# Bloch overlap of diffuse Gaussians and linear dependence in crystals

A Gaussian with a small exponent overlaps many of its periodic images. We derive the overlap matrix of the resulting Bloch functions, show that one of its eigenvalues vanishes exponentially as the exponent decreases, and obtain a lower limit on the usable exponent.

## Premises and conventions

The crystal is three-dimensional, with lattice vectors $\mathbf R$, primitive cell volume $\Omega$ and reciprocal lattice vectors $\mathbf G$ defined by $e^{i\mathbf G\cdot\mathbf R}=1$. The sites in a cell are $\boldsymbol\tau_\mu$, and no two of them differ by a lattice vector. Each site carries one normalised s Gaussian of the same exponent $\alpha>0$,

$$
g(\mathbf r)=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha r^2}.
$$

We impose periodic boundary conditions on a supercell of $N$ primitive cells. The allowed wave vectors $\mathbf k$ form a mesh that contains the zone centre $\Gamma$, where $\mathbf k=0$. The basis functions are the Bloch sums

$$
\phi_{\mu\mathbf k}(\mathbf r)=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_\mu)}\,g(\mathbf r-\mathbf R-\boldsymbol\tau_\mu),\tag{1}
$$

where $\mathbf R$ runs over the infinite lattice. Scalar products are integrals over the supercell, and the Bloch sums are not normalised again. They obey $\phi_{\mu\mathbf k}(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\phi_{\mu\mathbf k}(\mathbf r)$. Functions at different mesh points belong to different eigenvalues of the unitary translations and are therefore orthogonal. The overlap matrix thus splits into blocks $S_{\mu\nu}(\mathbf k)=\langle\phi_{\mu\mathbf k}|\phi_{\nu\mathbf k}\rangle$.

## The overlap as a lattice sum

For two Gaussians separated by $\mathbf d$, completing the square gives $r^2+|\mathbf r-\mathbf d|^2=2|\mathbf r-\mathbf d/2|^2+d^2/2$. The integral of $e^{-2\alpha|\mathbf r-\mathbf d/2|^2}$ is $(\pi/2\alpha)^{3/2}$ and cancels the normalisation factors, so

$$
\int g(\mathbf r)\,g(\mathbf r-\mathbf d)\,d^3r=e^{-\alpha d^2/2}.\tag{2}
$$

Now insert (1) for the left factor of $S_{\mu\nu}$ and shift the integration variable by $\mathbf R$ in each term. The Bloch property of the right factor cancels the phase $e^{-i\mathbf k\cdot\mathbf R}$. The shifted supercells cover all space $N$ times, which cancels the two factors $N^{-1/2}$. Expanding the right factor and using (2), we find

$$
S_{\mu\nu}(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot(\mathbf R+\mathbf d)}\,e^{-\alpha|\mathbf R+\mathbf d|^2/2},\qquad \mathbf d=\boldsymbol\tau_\nu-\boldsymbol\tau_\mu .\tag{3}
$$

## Transformation to reciprocal space

The right side of (3) has the form $P(\mathbf d)=\sum_{\mathbf R}f(\mathbf R+\mathbf d)$ with $f(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}e^{-\alpha r^2/2}$. As a function of $\mathbf d$ it is smooth and lattice periodic, so it equals its Fourier series $\sum_{\mathbf G}w_{\mathbf G}e^{-i\mathbf G\cdot\mathbf d}$. In the coefficients, the lattice sum joins the cell integrals into one integral over all space:

$$
w_{\mathbf G}=\frac1\Omega\int_{\rm cell}P(\mathbf d)\,e^{i\mathbf G\cdot\mathbf d}\,d^3d=\frac1\Omega\int e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}e^{-\alpha r^2/2}\,d^3r .
$$

This is a product of three Cartesian integrals of the type $\int e^{i\kappa y}e^{-\alpha y^2/2}dy=\sqrt{2\pi/\alpha}\,e^{-\kappa^2/2\alpha}$. Hence

$$
S_{\mu\nu}(\mathbf k)=\sum_{\mathbf G}w_{\mathbf G}(\mathbf k)\,e^{i\mathbf G\cdot(\boldsymbol\tau_\mu-\boldsymbol\tau_\nu)},\qquad
w_{\mathbf G}(\mathbf k)=\frac1\Omega\left(\frac{2\pi}{\alpha}\right)^{3/2}e^{-|\mathbf k+\mathbf G|^2/2\alpha}.\tag{4}
$$

With one site per cell the block is a single number,

$$
\boxed{\,S(\mathbf k)=\frac1\Omega\left(\frac{2\pi}{\alpha}\right)^{3/2}\sum_{\mathbf G}\exp\left(-\frac{|\mathbf k+\mathbf G|^2}{2\alpha}\right)}\tag{5}
$$

The terms of (3) carry phases and can cancel, whereas every term of (5) is positive. For several sites and any coefficient vector $c$, equation (4) gives

$$
c^\dagger S(\mathbf k)\,c=\sum_{\mathbf G}w_{\mathbf G}(\mathbf k)\,\Big|\sum_\nu c_\nu e^{-i\mathbf G\cdot\boldsymbol\tau_\nu}\Big|^2 .\tag{6}
$$

The inner sums are proportional to the Fourier coefficients of a periodic array of delta functions with weights $c_\nu$ on distinct sites, so they cannot all vanish for $c\ne0$. The Bloch sums are therefore linearly independent for every $\alpha>0$. For fixed $c$ and $\alpha\to0$, however, the form (6) is governed by the shortest vector $\mathbf k+\mathbf G$ whose inner sum is nonzero. If that vector has nonzero length, the form tends to zero exponentially in $1/\alpha$.

## A criterion for numerical linear dependence

The Hartree–Fock equations in this basis are $F(\mathbf k)c=\varepsilon S(\mathbf k)c$, where $F$ is the Fock matrix and $c^\dagger Sc=1$. If $\lambda_{\min}$ is the smallest eigenvalue of $S$, normalisation implies $c^\dagger c\le1/\lambda_{\min}$, with equality for the corresponding eigenvector.

Suppose that $F$ is known up to a Hermitian error $\Delta F$ of spectral norm at most $\delta$. The error in the expectation value of $F$ then obeys

$$
|c^\dagger\Delta F\,c|\le\delta\,c^\dagger c\le\frac{\delta}{\lambda_{\min}},
$$

and the bound is reached for that eigenvector when $\Delta F$ is $\delta$ times the unit matrix. To keep the error within a tolerance $\Delta\varepsilon$ for every normalised function, we need

$$
\lambda_{\min}\ge\eta\equiv\delta/\Delta\varepsilon\tag{7}
$$

at every mesh point. We call a basis usable if it satisfies (7).

The eigenvalue $\lambda_{\min}$ is the minimum of $c^\dagger Sc/c^\dagger c$. Adding functions enlarges the set over which the minimum is taken and so cannot raise it. If the s Gaussians alone violate (7), so does any larger basis that contains them as separate functions.

## The simple cubic lattice

Take one site per cell, lattice constant $a$, and define

$$
x=\alpha a^2,\qquad q=e^{-x/2},\qquad p=e^{-2\pi^2/x}.
$$

Both (3) and (5) factorise into $S(\mathbf k)=s(k_1a)\,s(k_2a)\,s(k_3a)$, where $k_1,k_2,k_3$ are the Cartesian components and

$$
s(\theta)=\sum_{n=-\infty}^{\infty}q^{n^2}e^{in\theta}=\sqrt{\frac{2\pi}{x}}\sum_{m=-\infty}^{\infty}e^{-(\theta+2\pi m)^2/2x}.\tag{8}
$$

To locate the minimum we use Jacobi's triple product, valid for $0<q<1$:

$$
s(\theta)=\prod_{m=1}^{\infty}\left(1-q^{2m}\right)\left(1+2q^{2m-1}\cos\theta+q^{4m-2}\right).\tag{9}
$$

Each factor of the product is positive and increases with $\cos\theta$. Thus $s$ is smallest at $\theta=\pi$, and $S$ is smallest at the zone corner $\mathbf k_c=(\pi/a)(1,1,1)$. We take a cubic supercell with an even number of cells along each edge, so that this point lies on the mesh.

At $\theta=\pi$ the terms $m$ and $-m-1$ of the second sum in (8) are equal. Pairing them and using $(2m+1)^2=1+4m(m+1)$ gives

$$
S(\mathbf k_c)=8\left(\frac{2\pi}{x}\right)^{3/2}e^{-3\pi^2/2x}\left[\sum_{m=0}^\infty p^{\,m(m+1)}\right]^3 .\tag{10}
$$

Since $m(m+1)\ge2m$, the sum in brackets lies between $1$ and $1/(1-p^2)$. For $p^2\ll1$, therefore,

$$
\boxed{\,S(\mathbf k_c)\simeq8\left(\frac{2\pi}{\alpha a^2}\right)^{3/2}\exp\left(-\frac{3\pi^2}{2\alpha a^2}\right)}\tag{11}
$$

and the full value exceeds (11) by a factor of at most $(1-p^2)^{-3}$. The factor 8 counts the shortest vectors $\mathbf k_c+\mathbf G=(\pi/a)(\pm1,\pm1,\pm1)$.

At $\theta=\pi$ the factors in (9) become $(1-q^{2m})(1-q^{2m-1})^2$, and each increases with $x$. Hence $S(\mathbf k_c)$ rises monotonically from 0 to 1 as $x$ goes from 0 to infinity.

## The diamond structure

The lattice is now face-centred cubic with cube edge $a$ and $\Omega=a^3/4$; $x$ and $p$ are defined with this $a$. The two sites are $\boldsymbol\tau_1=0$ and $\boldsymbol\tau_2=\boldsymbol\tau=(a/4)(1,1,1)$. The reciprocal vectors are $\mathbf G=(2\pi/a)(h_1,h_2,h_3)$, with the three integers all even or all odd.

The block $S(\mathbf k)$ is a Hermitian $2\times2$ matrix with equal diagonal elements, so its eigenvalues are $\lambda_\pm=S_{11}\pm|S_{12}|$. At $\Gamma$, equation (3) shows that $S_{12}$ is real and positive. The lower eigenvalue then belongs to the combination with opposite signs on the two sublattices, and (4) gives

$$
\lambda_-(\Gamma)=4\left(\frac{2\pi}{x}\right)^{3/2}\sum_{\mathbf G}p^{\,h^2}\left[1-\cos\frac{\pi(h_1+h_2+h_3)}{2}\right],\tag{12}
$$

where $h^2=h_1^2+h_2^2+h_3^2$. The bracket is 1 for odd indices. For even indices it is 0 if their sum is a multiple of 4, and 2 otherwise. The first shells are:

| Shell | $h^2$ | Number of vectors | Bracket |
|---|---|---|---|
| (0,0,0) | 0 | 1 | 0 |
| (1,1,1) | 3 | 8 | 1 |
| (2,0,0) | 4 | 6 | 2 |
| (2,2,0) | 8 | 12 | 0 |
| (3,1,1) | 11 | 24 | 1 |
| (2,2,2) | 12 | 8 | 2 |
| (4,0,0) | 16 | 6 | 0 |
| (3,3,1) | 19 | 24 | 1 |

The term $\mathbf G=0$ drops out because the two sublattices cancel in it. Taking the factor $8p^3$ out of the remaining sum yields

$$
\lambda_-(\Gamma)=32\left(\frac{2\pi}{x}\right)^{3/2}e^{-6\pi^2/x}\left[1+\tfrac32p+3p^8+2p^9+O(p^{16})\right].\tag{13}
$$

With two atoms per cell, an exponentially small eigenvalue thus occurs already at the zone centre. Since $\Gamma$ belongs to every mesh considered here, $\lambda_-(\Gamma)\ge\eta$ is a necessary condition for (7).

Each nonzero term of (12) is proportional to $x^{-3/2}e^{-2\pi^2h^2/x}$, whose logarithmic derivative is $(2\pi^2h^2/x-3/2)/x$. Because $h^2\ge3$ in these terms, $\lambda_-(\Gamma)$ increases monotonically from zero on $0<x<4\pi^2$.

## The lowest usable exponent

The leading terms of (10) and (13) share the form

$$
\lambda_0(x)=M\left(\frac{2\pi}{x}\right)^{3/2}e^{-b/x},
$$

with $M=8$, $b=3\pi^2/2$ for the simple cubic lattice and $M=32$, $b=6\pi^2$ for the diamond structure. Substituting $u=2b/(3x)$ gives $\lambda_0=M(3\pi ue^{-u}/b)^{3/2}$, so the equation $\lambda_0=\eta$ becomes

$$
ue^{-u}=z,\qquad z=\frac{b}{3\pi}\left(\frac{\eta}{M}\right)^{2/3}.\tag{14}
$$

We take $\eta$ small enough that $z<1/e$. The root on the diffuse side has $u>1$ and is $u=-W_{-1}(-z)$, where $W_{-1}$ is the lower real branch of the Lambert function. It corresponds to

$$
x_0=\frac{2b}{3u}.\tag{15}
$$

For the diamond structure $u>1$ means $x_0<4\pi^2$, which is inside the monotonic range. The terms omitted from $\lambda_0$ are positive in both structures, so the full eigenvalue reaches $\eta$ at a single point $x_{\min}$ below $x_0$. This point is fixed by the structure and the threshold, and it does not depend on $a$. A usable exponent must therefore satisfy

$$
\boxed{\,\alpha\ge\alpha_{\min}=\frac{x_{\min}(\eta)}{a^2}}\tag{16}
$$

For the simple cubic lattice with one Gaussian per site, (16) is also sufficient, because the zone corner is the minimum of $S$.

The dependence on the threshold is logarithmic. Equation (14) reads $u-\ln u=\ln(1/z)$, so $u/\ln(1/z)\to1$ and $x_0\sim b/\ln(1/\eta)$ as $\eta\to0$.

## Numerical illustration

Consider two model crystals of diamond structure: a diamond-like model with an assumed cube edge of 3.6 Å and a silicon-like model with an assumed cube edge of 5.4 Å. The threshold is assumed to be $\eta$ = 10⁻⁶. The results below belong to these models. Exponents are given in units of $a_0^{-2}$, where $a_0$ is the Bohr radius.

Equations (14) and (15) give $u$ = 12.18 and $x_0$ = 3.2405. Solving $\lambda_-(\Gamma)=\eta$ with the four terms written in (13) gives $x_{\min}$ = 3.2398, which differs from $x_0$ by less than one part in a thousand.

The table lists $\alpha_{\min}$ and the eigenvalue (13) for a trial exponent of 0.05 $a_0^{-2}$. It also lists the smaller overlap eigenvalue of an isolated pair of nearest neighbours. Their distance is $\sqrt3\,a/4$, so by (2) that eigenvalue is $1-e^{-3x/32}$.

| Quantity | Diamond-like model | Silicon-like model |
|---|---|---|
| $a$ (Å) | 3.6 | 5.4 |
| $\alpha_{\min}$ ($a_0^{-2}$) | 0.0700 | 0.0311 |
| $x$ for the trial exponent | 2.31 | 5.21 |
| $\lambda_-(\Gamma)$ for the trial exponent | 1.10 × 10⁻⁹ | 5.04 × 10⁻⁴ |
| Eigenvalue of the isolated pair | 0.195 | 0.386 |

The two lower limits are in the ratio 2.25, the inverse ratio of the squared cube edges. The trial exponent satisfies (7) for the isolated pair at either bond length. In the silicon-like crystal it also meets the necessary condition (16). In the diamond-like crystal it gives an eigenvalue below the threshold by a factor of 910, so every basis of that model that contains this Gaussian as a separate function on each atom violates (7).

How diffuse can the Gaussian become before the overlap eigenvalue drops below the threshold, and would the isolated pair give any warning? The figure shows $\lambda_-(\Gamma)$ from (13) and the smaller eigenvalue of the pair against $\alpha$, for the cube edges 3.6 Å and 5.4 Å. The pair eigenvalues stay far above $\eta$ = 10⁻⁶ over the whole range, whereas the crystal eigenvalues fall steeply as $\alpha$ decreases and cross the threshold at $\alpha_{\min}$ = 0.0700 $a_0^{-2}$ in the diamond-like model and 0.0311 $a_0^{-2}$ in the silicon-like model.

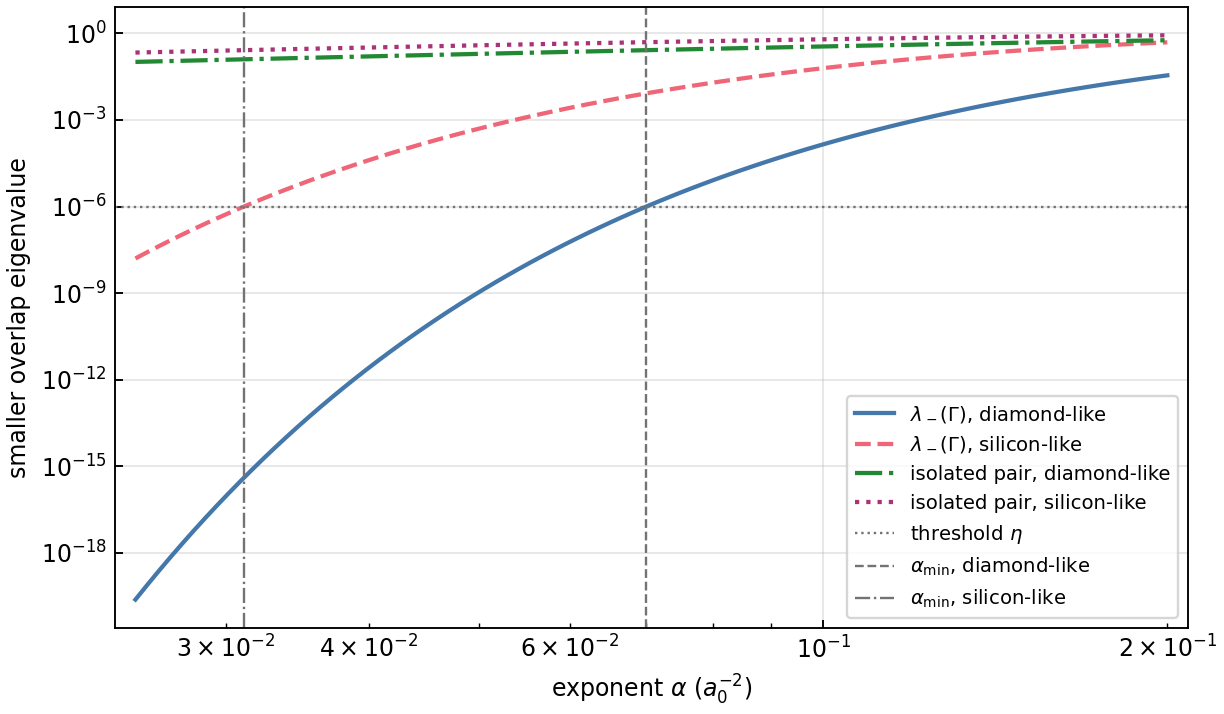

